Dear Clara,

The ageing of a glass at constant temperature T can be modelled with one spring and one dashpot. Let q be the excess volume strain, positive when the glass is less dense than the equilibrium liquid at T. A spring of modulus K pulls q towards zero, and a dashpot resists with viscosity η exp(−bq), where b > 0. Without inertia or external load,

η exp(−bq) dq/dt = −Kq.

As q shrinks, the viscosity grows: the relaxation retards itself.

The fictive temperature Tf is the temperature at which the equilibrium liquid has the structure of the glass. Take constant expansion coefficients, with liquid-minus-glass difference Δα > 0. Then q = Δα δ, where δ = Tf − T, and the model becomes

dδ/dt = −(δ/τe) exp(aδ), with τe = η/K and a = bΔα.

For δ > 0, separate the variables and integrate from δ₀ at t = 0:

E1(aδ) − E1(aδ₀) = t/τe, where E1(x) = ∫ₓ^∞ (e⁻ᶻ/z) dz.

Since E1 decreases steadily, each t fixes one δ.

Now the logarithm. Write x = aδ and t₀ = τe E1(aδ₀), so that E1(x) = (t + t₀)/τe. Differentiation gives

−dδ/d ln(t + t₀) = G(x)/a, with G(x) = x eˣ E1(x).

Putting z = x + u turns G into ∫₀^∞ e⁻ᵘ x/(x + u) du. The fraction is below 1 for u > 0, so G < 1. It is also convex in u, and u has mean 1 under the weight e⁻ᵘ, so Jensen's inequality gives G ≥ x/(1 + x). Hence G → 1 for x ≫ 1. Against ln t the slope is

−dδ/d ln t = [t/(t + t₀)] G(x)/a,

which tends to 1/a when both aδ ≫ 1 and t ≫ t₀. The second condition says that the initial transient is over.

For numbers, take a model chalcogenide glass brought to 20 K below its glass transition temperature so quickly that Tf starts there: δ₀ = 20 K. I assume K = 10¹⁰ Pa, η = 10¹⁶ Pa s, Δα = 10⁻⁴ K⁻¹ and b = 3000. Then τe = 1.00 × 10⁶ s, a = 0.300 K⁻¹ and t₀ = 360 s. The closed solution gives:

δ = 15 K: t = 1710 s, slope −dδ/d ln t = 2.31 K
δ = 10 K: t = 1.27 × 10⁴ s, slope −dδ/d ln t = 2.55 K
δ = 5 K: t = 9.97 × 10⁴ s, slope −dδ/d ln t = 2.23 K

Integrating the spring-and-dashpot equation numerically over q down to δ = 10 K gives 1.27 × 10⁴ s, in agreement with the E1 formula.

From the first line to the last, time grows by a factor of 58, while the three slopes differ by less than a fifth. That is the quasi-logarithmic stretch. The slopes lie below the limit 1/a = 3.33 K, so reading a as the inverse slope would overestimate it in this model.

The logarithm ends near equilibrium. For x ≪ 1, E1(x) ≈ −γ − ln x, with γ Euler's constant, and therefore

δ ≈ (e^(−γ)/a) exp[−(t + t₀)/τe].

The last stage is an ordinary exponential with time constant τe.

Between δ = 15 K and 5 K the full solution stays close to its tangent at 10 K, a straight line against ln t; earlier it is flatter, and later it bends away from the line towards the exponential. The curves give δ against t on a logarithmic time axis for the model glass, with δ₀ = 20 K, τe = 1.00 × 10⁶ s and a = 0.300 K⁻¹ held fixed.

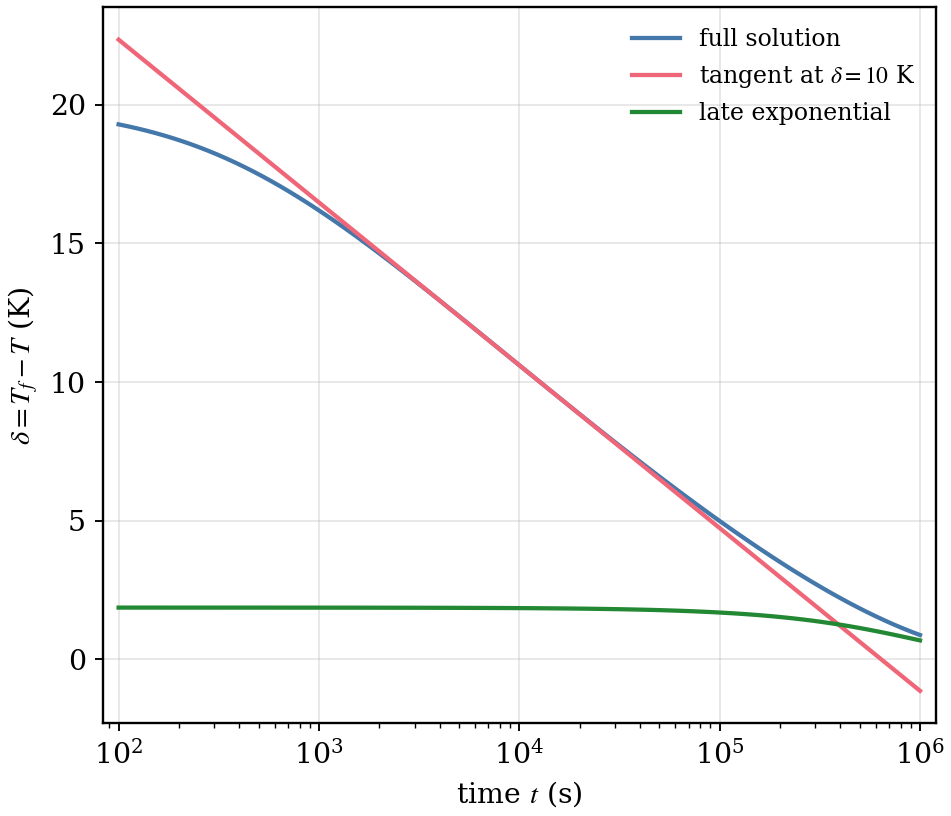

